**Capture of a physisorbed precursor by the reactive edges of an inert terrace**

A precursor molecule that lands on an inert terrace can leave it in two ways: it diffuses to a reactive edge and is captured there, or it desorbs first. The fraction f that is captured depends on one ratio, the terrace width L divided by the diffusion length l = √(Dτ):

f = (2l/L) tanh(L/(2l)).

The derivation below treats trimethylgallium, Ga(CH₃)₃, on a graphene terrace as a model system with these premises.

**Premises and conventions**

1. The terrace is a strip of width L between two straight, parallel edges. The coordinate x runs across the strip, with the edges at x = −L/2 and x = +L/2. All quantities are uniform along the edges.

2. Molecules arrive from the gas uniformly over the terrace, at a constant rate F per unit area. Molecules that strike an edge directly from the gas are not counted.

3. An adsorbed molecule stays intact on the terrace and moves by ordinary diffusion. The diffusivity D is defined by the mean square displacement along one axis on an unbounded terrace, ⟨Δx²⟩ = 2Dt. For isotropic motion in the plane this is the same D as in ⟨Δr²⟩ = 4Dt.

4. Desorption is a first-order process with the constant rate 1/τ, independent of position. The residence time τ is thus the mean time to desorption on a terrace without edges. A molecule that desorbs and later lands again counts as a new arrival.

5. Each edge captures a molecule irreversibly at first contact.

6. The adsorbed molecules are so dilute that they move, desorb and react independently of one another.

**The balance equation**

Let n(x) be the steady number of adsorbed molecules per unit area. The diffusive flux in the direction of increasing x is J = −D dn/dx. Consider a narrow strip between x and x + dx, per unit length of edge. It gains F dx molecules per unit time from the gas and loses n dx/τ by desorption. Diffusion brings in J(x) and carries away J(x + dx), a net gain of −(dJ/dx) dx. In the steady state the sum of these terms is zero:

D d²n/dx² − n/τ + F = 0.  (1)

Capture at first contact means that no molecules accumulate at the edges. In the diffusion description this gives the boundary conditions

n(−L/2) = n(+L/2) = 0.  (2)

**Solution for the density**

Multiplying (1) by τ and inserting l² = Dτ gives

l² d²n/dx² − n = −Fτ.  (3)

The constant n = Fτ is a particular solution. The homogeneous equation l² n″ = n has the independent solutions cosh(x/l) and sinh(x/l), so the general solution is

n(x) = Fτ + A cosh(x/l) + B sinh(x/l).

Subtracting the two boundary conditions from each other gives 2B sinh(L/(2l)) = 0. Since L > 0, the hyperbolic sine is not zero, and B = 0. Either boundary condition then gives A = −Fτ/cosh(L/(2l)). Hence

n(x) = Fτ [1 − cosh(x/l)/cosh(L/(2l))].  (4)

**Capture rate at the edges**

The slope of the density follows from (4):

dn/dx = −(Fτ/l) sinh(x/l)/cosh(L/(2l)).

At the right edge the outward flux is J(L/2) = −D dn/dx, taken at x = L/2. With Dτ/l = l this becomes

J(L/2) = F l tanh(L/(2l)).  (5)

The density is even in x, so the left edge receives the same outward flux. The two edges together capture, per unit time and unit edge length,

R_edge = 2F l tanh(L/(2l)).  (6)

Molecules arrive on the same piece of terrace at the rate FL. Because they are independent and the state is steady, the capture rate equals the arrival rate times the probability that an arriving molecule is captured. Therefore

f = R_edge/(FL) = (2l/L) tanh(L/(2l)).  (7)

**Conservation of molecules**

The desorption rate provides a check on sign and prefactor. Integrating n/τ across the terrace with (4) gives

R_des = F ∫ [1 − cosh(x/l)/cosh(L/(2l))] dx, from −L/2 to L/2.

The integral of cosh(x/l) over this interval is 2l sinh(L/(2l)), so

R_des = F [L − 2l tanh(L/(2l))].  (8)

The sum of (6) and (8) is FL, the arrival rate. Each arriving molecule is accounted for, and the desorbed fraction is 1 − f.

The same integral gives the mean time t_s that a molecule spends on the terrace. In a steady state the number present equals the arrival rate times the mean stay. The number present per unit edge length is τR_des, so

t_s = τR_des/(FL) = τ(1 − f).  (9)

The mean stay is shorter than τ because capture ends some stays before desorption would.

**A second derivation, for a single molecule**

The result can also be obtained from the history of one molecule, without a steady state. Let the molecule land at time zero with the uniform probability density 1/L, and disregard desorption at first. Its probability density c(x,t) obeys ∂c/∂t = D ∂²c/∂x² and vanishes at both edges. The even modes that satisfy these boundary conditions are cos(mπx/L) with m = 1, 3, 5, …, and each decays at the rate

k_m = m²π²D/L².

The starting density is even, so these modes suffice. The coefficient of mode m is (2/L)∫(1/L) cos(mπx/L) dx = 4 sin(mπ/2)/(mπL). The integral of the mode itself across the terrace is 2L sin(mπ/2)/(mπ). For odd m, sin²(mπ/2) = 1, and the probability of not yet having reached an edge is

S(t) = Σ [8/(m²π²)] exp(−k_m t), summed over odd m.  (10)

The probability density of the first arrival time at an edge is −dS/dt. Desorption acts as an independent clock: the molecule has not desorbed by time t with probability exp(−t/τ). The capture probability is therefore

f = ∫ (−dS/dt) exp(−t/τ) dt, from 0 to ∞.

All terms of −dS/dt are positive, so the sum may be integrated term by term. Each mode contributes its weight times k_m/(k_m + 1/τ), which gives

f = Σ [8/(m²π²)] k_mτ/(1 + k_mτ) = Σ 8l²/(L² + m²π²l²).  (11)

With u = L/(2l) the sum reads Σ 8/(4u² + m²π²). The partial-fraction expansion of the hyperbolic tangent is

tanh u = Σ 8u/(4u² + m²π²), summed over odd m.

Hence f = (tanh u)/u, in agreement with (7). This route makes no use of a constant supply. The same fraction thus applies to a short precursor pulse that lands uniformly, provided that the other premises hold and all molecules are followed until they are captured or desorb.

**Dependence on terrace width**

In terms of u = L/(2l), the derivative of the captured fraction is

df/du = (2u − sinh 2u)/(2u² cosh² u).

Since sinh 2u > 2u for u > 0, the derivative is negative. At fixed l, a wider terrace delivers a smaller fraction of its molecules to the edges.

For a narrow terrace, L ≪ l, the expansion tanh u = u − u³/3 + … gives

f ≈ 1 − L²/(12Dτ).  (12)

Nearly all molecules are captured. By (9), their mean stay tends to L²/(12D), which no longer contains the residence time τ.

For a wide terrace, L ≫ l, the hyperbolic tangent tends to 1 and

f ≈ 2l/L.  (13)

By (5), each edge then captures molecules at the rate F l per unit length. This equals the arrival rate on a strip of width l. Further widening of the terrace adds arrivals but leaves the capture rate per edge at this limiting value.

The captured fraction stays close to 1 on narrow terraces, bends down gradually around L = 2l, and follows 2l/L on wide ones. The plot shows f from (7) against L/l on logarithmic axes, together with the smaller of the two limiting values 1 and 2l/L; in this form no values of D and τ need to be fixed. The gap between the curves is widest at L = 2l, where the limits meet and the full result is f = 0.762.

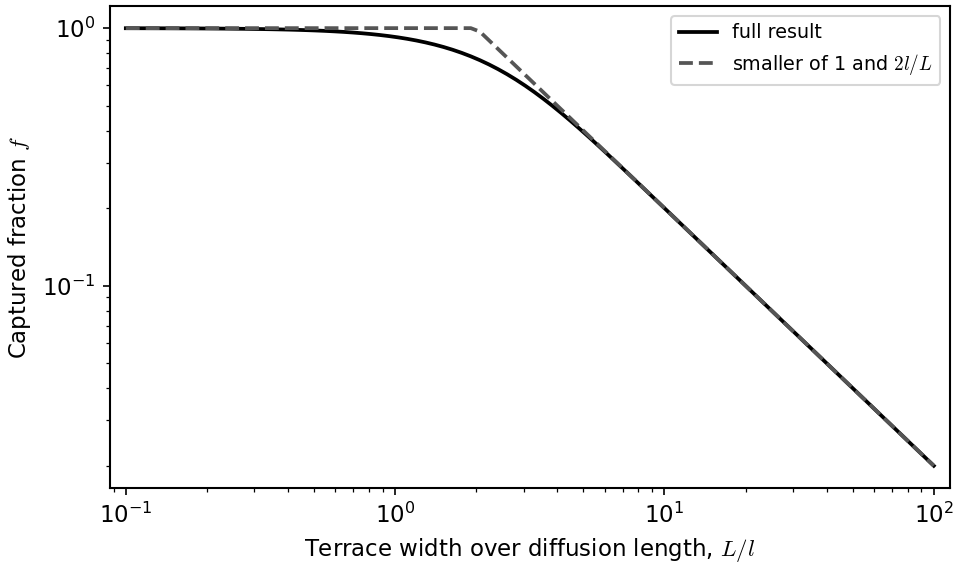

**Numerical illustration: trimethylgallium on graphene**

Consider a graphene terrace of width L = 20 nm at T = 1200 K during nitride growth. The residence time is modelled by the first-order desorption law

τ = τ₀ exp(E/(k_BT)),

with an assumed desorption energy E = 0.8 eV and an assumed time prefactor τ₀ = 10⁻¹³ s. The surface diffusivity at this temperature is assumed to be D = 5 × 10⁻⁴ cm²/s. The results below are those of this model.

The residence time is

τ = 2.29 × 10⁻¹⁰ s,

and the diffusion length is

l = √(Dτ) = 3.38 nm.

The argument of the hyperbolic tangent is L/(2l) = 2.96, and tanh(L/(2l)) = 0.9946. Equation (7) then gives

f = 0.337.

Thus 33.7 % of the molecules that land on the terrace reach an edge, and 66.3 % desorb first. The mean stay on the terrace, from (9), is 1.52 × 10⁻¹⁰ s.

The width at which half the molecules are captured follows from (tanh u)/u = 1/2. The positive root is u = 1.92, so the width is 2ul = 13.0 nm. The terrace considered here is wider, and it therefore loses more than half of its adsorbed trimethylgallium to desorption.